\section{The boundary between diffusional and power-law creep in a film}

A film of thickness $h$ lies on a thick, rigid substrate. Depth $z$ is measured from the free surface, $z=0$, to the interface with the substrate, $z=h$. The grains are columns of square cross-section with side $d$, and each column runs through the full thickness. The stress is equibiaxial in the plane, with no normal stress on the free surface, and tension counts as positive. Its mean over the thickness is $s>0$. The symbol $\dot\varepsilon$ denotes the in-plane creep rate along one grain edge, which by symmetry equals the rate along the other edge.

Two mechanisms act side by side: diffusion along the grain boundaries, with rate $\dot\varepsilon_{\rm d}$, and dislocation creep inside the grains, with rate $\dot\varepsilon_{\rm p}$. The boundary on the mechanism map is the line on which these two rates are equal.

\subsection*{Problem 1. Creep by grain-boundary diffusion}

Atoms of volume $\Omega$ diffuse along boundaries of width $\delta$ with diffusivity $D_{\rm b}$ at temperature $T$. The free surface keeps the chemical potential of a flat, stress-free surface, and no atoms pass along the interface with the substrate. The grains slide freely on that interface and move apart as rigid blocks, so that each boundary takes up matter at a rate $v$ (thickness per time) that is the same at all depths. Find $\dot\varepsilon_{\rm d}$ as a function of $s$, $d$ and $h$ in the steady state.

\paragraph{Solution.} Let $\sigma(z)$ be the normal stress on a boundary. Relative to the free surface, an atom in the boundary has the chemical potential $\mu=-\Omega\sigma$. The volume that flows away from the surface, per unit length of boundary and unit time, is
\begin{equation}
q=-\frac{\delta D_{\rm b}}{k_{\rm B}T}\frac{d\mu}{dz}=\kappa\frac{d\sigma}{dz},\qquad \kappa=\frac{\Omega\,\delta D_{\rm b}}{k_{\rm B}T}.
\label{eq:flow}
\end{equation}
The profile $\sigma(z)$ is the same on all four faces of a column, so no matter flows sideways from face to face. Conservation of matter then requires $dq/dz=-v$. With $q(h)=0$ this gives $q=v(h-z)$. A second integration with $\sigma(0)=0$ gives
\begin{equation}
\sigma(z)=\frac{v}{\kappa}\left(hz-\frac{z^2}{2}\right).
\label{eq:profile}
\end{equation}
The mean of this profile over the thickness is
\begin{equation}
s=\frac1h\int_0^h\sigma\,dz=\frac{v}{\kappa}\left(\frac{h^2}{2}-\frac{h^2}{6}\right)=\frac{v h^2}{3\kappa}.
\end{equation}
Along a grain edge there is one boundary per length $d$, so $\dot\varepsilon_{\rm d}=v/d$. Therefore
\begin{equation}
\dot\varepsilon_{\rm d}=\frac{B\,s}{d\,h^2},\qquad B=3\kappa=\frac{3\,\delta D_{\rm b}\,\Omega}{k_{\rm B}T}.
\label{eq:diff}
\end{equation}
One factor $1/h$ stems from the length of the diffusion path and the other from the amount of matter that each boundary needs, which grows with its height. The factor $1/d$ counts the boundaries per unit length.

\subsection*{Problem 2. Dislocation creep under equibiaxial stress}

In a uniaxial test at the same temperature the grain interior creeps at the rate $A\sigma^n$, with $n>1$. The material is taken as isotropic in creep and follows the von Mises flow rule
\begin{equation}
\dot\varepsilon_{ij}=\frac32\,A\,\sigma_{\rm e}^{\,n-1}S_{ij},\qquad \sigma_{\rm e}=\sqrt{\tfrac32 S_{ij}S_{ij}},
\label{eq:mises}
\end{equation}
where $S_{ij}$ is the stress deviator and repeated indexes are summed. The interior is assigned the mean stress $s$. Find the in-plane rate $\dot\varepsilon_{\rm p}$.

\paragraph{Solution.} The principal stresses are $(s,s,0)$ and their mean is $2s/3$. The deviator has the principal values $(s/3,\,s/3,\,-2s/3)$, so that
\begin{equation}
\sigma_{\rm e}=\sqrt{\frac32\left(\frac19+\frac19+\frac49\right)s^2}=s .
\end{equation}
The in-plane component of \eqref{eq:mises} becomes
\begin{equation}
\dot\varepsilon_{\rm p}=\frac32\,A\,s^{n-1}\,\frac{s}{3}=C s^n,\qquad C=\frac A2 .
\label{eq:pl}
\end{equation}
A coefficient from a uniaxial test thus enters the film map with the factor $1/2$.

\subsection*{Problem 3. The boundary and its two sides}

Find the stress $s^*$ at which the two rates are equal, and decide which mechanism is faster on each side.

\paragraph{Solution.} Setting \eqref{eq:diff} equal to \eqref{eq:pl} and dividing by $s>0$ gives $Cs^{n-1}=B/(dh^2)$. Since $n>1$, this has one positive root,
\begin{equation}
s^*=\left[\frac{B}{C\,d\,h^2}\right]^{1/(n-1)} .
\label{eq:boundary}
\end{equation}
The ratio of the rates follows from the same two laws:
\begin{equation}
\frac{\dot\varepsilon_{\rm d}}{\dot\varepsilon_{\rm p}}=\frac{B}{C\,d\,h^2\,s^{n-1}}=\left(\frac{s^*}{s}\right)^{n-1}.
\label{eq:ratio}
\end{equation}
It exceeds 1 for $s<s^*$ and is less than 1 for $s>s^*$. Diffusional creep therefore dominates below the boundary, and power-law creep dominates above it.

\subsection*{Problem 4. How thickness and grain size move the boundary}

Let $B$, $C$ and $n$ be the same for all films on the map. Find the slope of the boundary in a plot of $\ln s$ against $\ln h$, first at fixed $d$ and then for films whose grain size is proportional to thickness. Find also the thickness $h^*$ at which a given stress $s$ lies on the boundary.

\paragraph{Solution.} The logarithm of \eqref{eq:boundary} is
\begin{equation}
\ln s^*=\frac{1}{n-1}\left[\ln\frac BC-\ln d-2\ln h\right].
\label{eq:logform}
\end{equation}
At fixed $d$ the boundary is a straight line of slope $-2/(n-1)$. If $d\propto h$, the slope is $-3/(n-1)$. At fixed $h$, the slope against $\ln d$ is $-1/(n-1)$. All three slopes are negative, so a thinner film or a smaller grain raises $s^*$ and enlarges the diffusional field.

Solving \eqref{eq:boundary} for the thickness gives
\begin{equation}
h^*=\left[\frac{B}{C\,d\,s^{n-1}}\right]^{1/2}.
\label{eq:hstar}
\end{equation}
At the stress $s$, films with $h<h^*$ creep mainly by diffusion and films with $h>h^*$ mainly by dislocation motion.

The premise of a common $C$ matters here. If $C$ itself changes with $h$ or $d$, then \eqref{eq:boundary} shows that $s^*$ rises when the whole product $C\,d\,h^2$ falls.

\subsection*{Problem 5. Relaxation across the boundary}

The substrate holds the total in-plane strain of the film constant at a fixed temperature. The film has the biaxial modulus $M$, the two creep rates add, and the profile \eqref{eq:profile} is taken to hold at each instant with the current mean stress. The film starts at $s_0>s^*$. Find the time $t^*$ at which it reaches the boundary.

\paragraph{Solution.} Constant total strain means that the elastic and creep strain rates cancel:
\begin{equation}
\frac1M\frac{ds}{dt}=-\left(a s+C s^n\right),\qquad a=\frac{B}{d\,h^2}.
\label{eq:relax}
\end{equation}
With $y=s/s^*$ and $\theta=Mat$, and with $C(s^*)^{n-1}=a$ from Problem 3, this becomes
\begin{equation}
\frac{dy}{d\theta}=-(y+y^n).
\end{equation}
The substitution $u=y^{1-n}$ makes the equation linear, $du/d\theta=(n-1)(u+1)$. Its solution with $y(0)=y_0=s_0/s^*$ is
\begin{equation}
y^{1-n}+1=\left(y_0^{1-n}+1\right)e^{(n-1)\theta}.
\label{eq:bernoulli}
\end{equation}
The boundary is reached at $y=1$, where the left side equals 2. Hence
\begin{equation}
t^*=\frac{1}{(n-1)Ma}\,\ln\frac{2}{1+(s^*/s_0)^{n-1}}<\frac{\ln 2}{(n-1)Ma}.
\label{eq:tstar}
\end{equation}
The bound holds for any starting stress, because the fraction under the logarithm is less than 2. After $t^*$ the stress keeps falling, so the film stays in the diffusional field.

\subsection*{Problem 6. The thermal stress that places a film on the map}

A film of cubic crystals has $\langle111\rangle$ normal to its plane in all grains. Its expansion coefficient is $\alpha_{\rm f}$ and that of the substrate is $\alpha_{\rm s}<\alpha_{\rm f}$. The film is free of stress at $T_0$ and is cooled to $T<T_0$ without creep. Find its stress for constant coefficients.

\paragraph{Solution.} Let $e$ be the elastic in-plane strain, $e_n$ the elastic strain along the unit normal $\mathbf n=(1,1,1)/\sqrt3$, and $w=e_n-e$. In the cube axes the strain tensor is $e\,\delta_{ij}+w\,n_in_j$. Its diagonal elements are $e+w/3$, and its off-diagonal elements are $w/3$. With $L=C_{11}+2C_{12}$, Hooke's law gives
\begin{equation}
\sigma_{ii}=L\left(e+\frac w3\right)\ \text{(no sum)},\qquad \sigma_{ij}=\frac{2C_{44}w}{3}\quad(i\ne j).
\end{equation}
The normal stress along $\mathbf n$ is $\sigma_{ii}+2\sigma_{ij}$, and the stress along any direction in the plane is $\sigma_{ii}-\sigma_{ij}$. The free surface sets the first to zero:
\begin{equation}
L\left(e+\frac w3\right)+\frac{4C_{44}w}{3}=0\quad\Rightarrow\quad w=-\frac{3eL}{L+4C_{44}}.
\end{equation}
The in-plane stress is then $-3\sigma_{ij}=-2C_{44}w=Me$, with
\begin{equation}
M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}.
\label{eq:M}
\end{equation}
On cooling, the free film would shrink more than the substrate by the strain $(\alpha_{\rm f}-\alpha_{\rm s})(T_0-T)$. The substrate prevents this, and the film is left in tension:
\begin{equation}
s_0=M(\alpha_{\rm f}-\alpha_{\rm s})(T_0-T).
\label{eq:s0}
\end{equation}

\subsection*{Problem 7. A nanocrystalline gold contact film at 150 $^\circ$C}

A gold contact film has $h=$ 200 nm and $d=$ 50 nm. It is free of stress at 250 $^\circ$C and is cooled to 150 $^\circ$C so fast that no creep occurs on the way. The compiled elastic constants are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa (Blaschke, room temperature). The compiled linear expansion is 14.2 ppm/K (Kaye and Laby Online, 293 K). These values are taken as constant over the temperatures of the problem.

The remaining parameters are assumed and define a model film:
\begin{itemize}
\item $\langle111\rangle$ normal to the plane in all grains, and a substrate expansion of 3 ppm/K;
\item atomic volume $\Omega=$ 0.017 nm$^3$, and $\delta D_{\rm b}=$ 10⁻²⁷ m$^3$/s at 150 $^\circ$C;
\item stress exponent $n=$ 5, and a uniaxial dislocation creep rate $\dot\varepsilon_{\rm r}=$ 10⁻⁷ s$^{-1}$ at the stress $s_{\rm r}=$ 100 MPa and 150 $^\circ$C.
\end{itemize}
Locate the film on the map, find when it crosses the boundary, and compare it with films of thickness 100 nm and 400 nm that have the same grain size.

\paragraph{Solution.} \emph{Boundary.} Equation \eqref{eq:diff} gives $B=$ 8.73 × 10⁻³⁶ m$^3$/(Pa\,s). The uniaxial reference point fixes $A=\dot\varepsilon_{\rm r}/s_{\rm r}^{\,n}$, and by \eqref{eq:pl} $C=\dot\varepsilon_{\rm r}/(2s_{\rm r}^{\,n})$. Equation \eqref{eq:boundary} then reads
\begin{equation}
s^*=s_{\rm r}\left[\frac{2B\,s_{\rm r}}{\dot\varepsilon_{\rm r}\,d\,h^2}\right]^{1/(n-1)},
\end{equation}
and its value is 172 MPa.

\emph{Starting point.} Equation \eqref{eq:M} gives $M=$ 190 GPa, and \eqref{eq:s0} gives $s_0=$ 213 MPa. This lies above $s^*$, so the film starts in the power-law field. Its initial rates are $\dot\varepsilon_{\rm p}=$ 2.20 × 10⁻⁶ s$^{-1}$ and $\dot\varepsilon_{\rm d}=$ 9.30 × 10⁻⁷ s$^{-1}$.

\emph{Crossing.} Equation \eqref{eq:tstar} gives $t^*=$ 102 s, within the bound of 209 s. From then on diffusion along the grain boundaries carries the larger part of the creep rate.

\emph{Other thicknesses.} The thermal stress \eqref{eq:s0} does not depend on $h$, whereas $s^*$ does. The three films start as follows.

\begin{center}
\begin{tabular}{cccl}
\hline
$h$ (nm) & $s^*$ (MPa) & $\dot\varepsilon_{\rm d}/\dot\varepsilon_{\rm p}$ at $s_0$ & starting field\\
\hline
100 & 243 & 1.69 & diffusional\\
200 & 172 & 0.423 & power-law\\
400 & 122 & 0.106 & power-law\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:hstar}, the thickness that separates the two starting fields at $s_0$ is $h^*=$ 130 nm. In this model, gold films thinner than $h^*$ relax mainly by diffusion from the start, while thicker ones first relax mainly by dislocation creep and then cross into the diffusional field.

The thermal stress $s_0$ is the same for all thicknesses, whereas the boundary stress $s^*$ falls as the film gets thicker; both are plotted against $h$ on logarithmic axes for $d=$ 50 nm and cooling from 250 $^\circ$C to 150 $^\circ$C. The two lines cross at $h^*$. To the left of this thickness $s_0$ lies below the boundary, in the diffusional field, and to the right it lies above, in the power-law field.

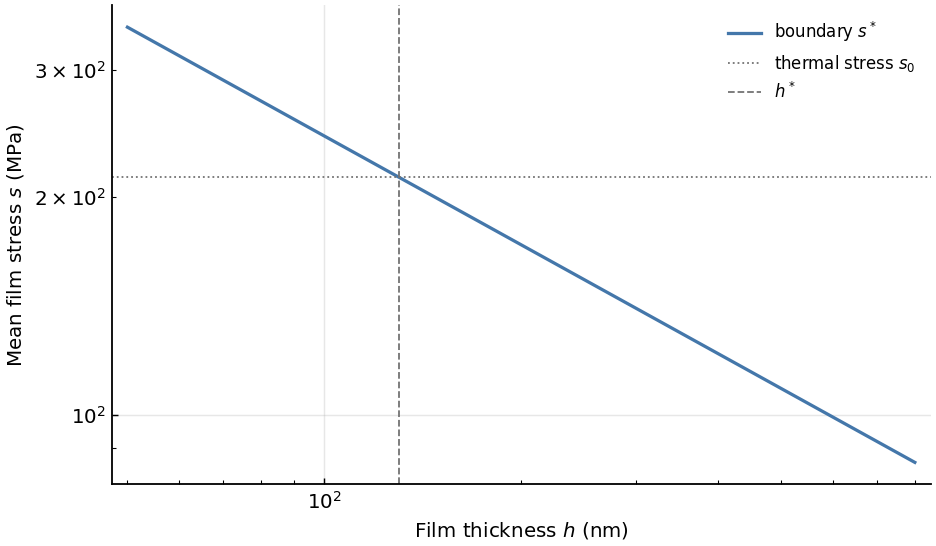

